Dissolution time of an oxygen plug at the bottom of a via

Problem

A blind cylindrical via of diameter d = 10 µm and depth L = 100 µm lies under partly degassed water at T = 298 K and pressure P₀ = 100 kPa. A plug of pure oxygen of initial length h₀ = 80 µm is trapped at its bottom. The bath holds dissolved oxygen at the fraction s = 0.1 of the concentration in equilibrium with pure oxygen at P₀. Find the time the plug takes to vanish.

Use a model of oxygen in water with these assumed parameters: diffusivity D = 2 × 10⁻⁹ m²/s, solubility H = 1.3 × 10⁻⁵ mol/(m³ Pa), surface tension γ = 0.07 N/m, and a contact angle θ, measured through the liquid, with cos θ = 0.5. The times and speeds below belong to this model. R_g is the gas constant.

Premises

(a) The height z is measured upward from the via bottom. Gas fills 0 < z < h(t), and liquid fills the column above it, of length ℓ = L − h. For volume and transport the meniscus counts as a plane. The walls are impermeable.

(b) The gas is ideal and isothermal. Its pressure is P = P₀ + P_c, with the Young–Laplace pressure P_c = 4γ cos θ/d held constant down to h = 0. Water vapour and hydrostatic and viscous pressure differences are left out.

(c) Henry's law holds at the meniscus, and the bath keeps the via mouth at the bath concentration.

(d) Oxygen crosses the column by one-dimensional, quasi-steady diffusion: at each instant the concentration obeys the steady diffusion equation, without advection.

1. A wrong attempt (its result is incorrect)

The concentrations at the meniscus and at the mouth are c_i = HP and c_b = sHP₀. Their difference is

Δc = HP [1 − sP₀/(P₀ + P_c)].   (W1)

The plug holds n = Ph/(R_g T) moles per unit cross-section. With P constant and J the upward molar flux,

[P/(R_g T)] dh/dt = −J.   (W2)

The liquid above the plug has length L − h₀, so Fick's law is taken to give, for the whole process,

J = DΔc/(L − h₀).   (W3)

Define the dimensionless number

β = R_g TΔc/P = H R_g T [1 − sP₀/(P₀ + P_c)].

Then (W2) and (W3) give a constant speed,

dh/dt = −Dβ/(L − h₀),   (W4)

and the plug is gone after

t_w = h₀(L − h₀)/(Dβ).   (W5, wrong)

The data give P_c = 14 kPa, H R_g T = 0.0322, a bracket of 0.912, β = 0.0294 and Dβ = 58.8 µm²/s. The attempt ends with the wrong answer t_w = 27.2 s.

2. The symptom

Formula (W5) has the dimension of a time, so a check of units does not expose it. Its dependence on h₀ does:

dt_w/dh₀ = (L − 2h₀)/(Dβ).

This is negative for h₀ > L/2. Beyond half the depth, a longer plug is predicted to vanish sooner, and t_w tends to zero as the plug comes to fill the via. In the present via, (W5) gives 27.2 s for the 80 µm plug but 42.5 s for a 50 µm plug.

That is impossible under the premises. By (d), the concentration profile is fixed by the present value of h and has no memory. The longer plug must first shrink to 50 µm and then needs the whole lifetime of a 50 µm plug in addition. The dissolution time must therefore increase with h₀.

A second check is to apply the attempt in two stages, from h₀ to h₀/2 and then afresh from h₀/2 to zero. The stages add up to

(h₀/2)[(L − h₀) + (L − h₀/2)]/(Dβ) = t_w + h₀²/(4Dβ),

which is 54.4 s. A true lifetime cannot depend on where the calculation is interrupted.

3. The faulty line

The fault is in (W3). The length L − h₀ is the diffusion length at t = 0. As gas dissolves, liquid enters from the bath and the meniscus retreats from the mouth, so the diffusion length L − h(t) grows from 20 µm to 100 µm. The same Δc is spread over a longer column, and the flux falls. At the end of the process (W3) overstates the flux by the factor L/(L − h₀) = 5.0.

Lines (W1) and (W2) and the definition of β stand. Lines (W4) and (W5) inherit the fault.

4. The mended derivation

By (d), d²c/dz² = 0 in the column, with c = c_i at z = h and c = c_b at z = L. Hence

c(z) = c_i − Δc (z − h)/(L − h),

and Fick's law gives

J = −D dc/dz = DΔc/(L − h).   (1)

Inserting (1) in the mole balance (W2) gives

(L − h) dh/dt = −Dβ.   (2)

The plug shrinks if β > 0, that is, if s < 1 + P_c/P₀. Since ℓ = L − h, equation (2) reads d(ℓ²)/dt = 2Dβ. With h = h₀ at t = 0,

h(t) = L − √[(L − h₀)² + 2Dβt].   (3)

Setting h = 0 gives 2Dβt_d = L² − (L − h₀)² = 2Lh₀ − h₀², so the dissolution time is

t_d = (Lh₀ − h₀²/2)/(D H R_g T [1 − sP₀/(P₀ + P_c)]).   (4)

For the given via, t_d = 81.7 s. The meniscus slows from 2.94 µm/s at the start to 0.588 µm/s at the end.

The symptom is gone: dt_d/dh₀ = (L − h₀)/(Dβ) is positive for every h₀ < L, and t_d tends to L²/(2Dβ) as h₀ approaches L.

Equation (4) holds under premises (a) to (d) with β > 0. The solution supplies two consistency checks on (d). First, the liquid follows the meniscus at the speed |dh/dt|, so by (2) the Péclet number, which compares advection with diffusion, is |dh/dt| ℓ/D = β = 0.0294. Second, the linear profile stores an excess of Δc ℓ/2 moles per unit cross-section, at most Δc L/2. Divided by the initial content Ph₀/(R_g T) of the plug, this is βL/(2h₀) = 0.0184. Both numbers are small compared with 1.

5. Size of the error

Subtracting (W5) from (4) gives

t_d − t_w = h₀²/(2Dβ),

and the fraction by which the attempt falls short is

(t_d − t_w)/t_d = h₀/(2L − h₀).   (5)

This fraction depends on h₀/L and contains none of the assumed parameters. It tends to zero with h₀/L, so a test on a short plug would hide the slip. For four plugs in the same via and bath:

h₀ (µm) | wrong t_w (s) | correct t_d (s) | shortfall (%)
20 | 27.2 | 30.6 | 11.1
50 | 42.5 | 63.8 | 33.3
80 | 27.2 | 81.7 | 66.7
90 | 15.3 | 84.2 | 81.8

Freezing the diffusion length at its final value L does not repair the attempt. It gives Lh₀/(Dβ) = 136 s, too long by the same amount h₀²/(2Dβ). By (2), the time spent per unit length of plug is linear in h, so the fixed length that reproduces (4) is the mean of the initial and final lengths, L − h₀/2 = 60 µm.

Freezing the diffusion length at either end of its range is compared with equation (4) in the plot, which shows the three times against h₀ for L = 100 µm and Dβ = 58.8 µm²/s. The curves agree for short plugs and then separate, with the correct time t_d rising steadily and lying midway between the two wrong ones. The attempt t_w peaks at h₀ = L/2 and falls toward zero as the plug comes to fill the via.

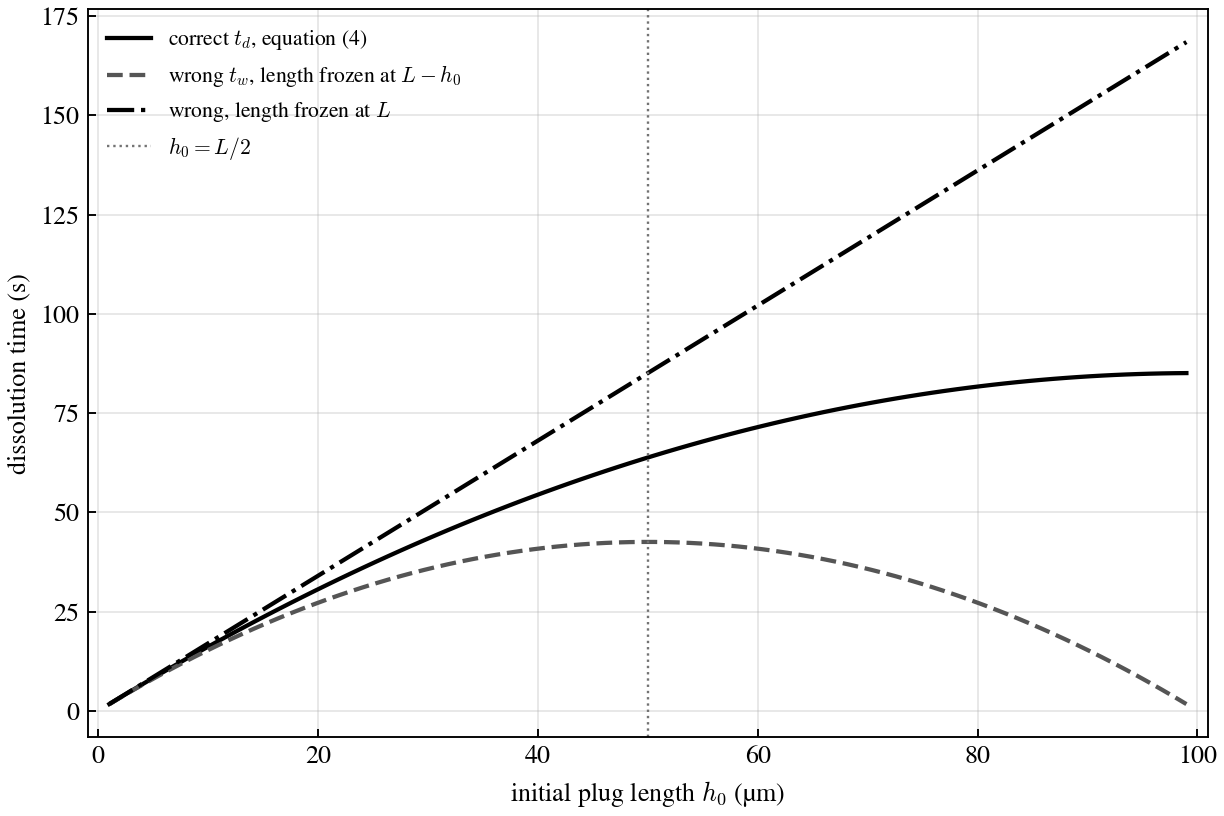

For the 80 µm plug the attempt is short by 54.4 s, and the correct time is 3.0 times the wrong one. If the soak were ended at t_w, equation (3) shows that a plug of length

h(t_w) = L − √(L² − h₀²) = 40 µm

would remain, half of the original gas. In the model, the via is filled with liquid after t_d = 81.7 s.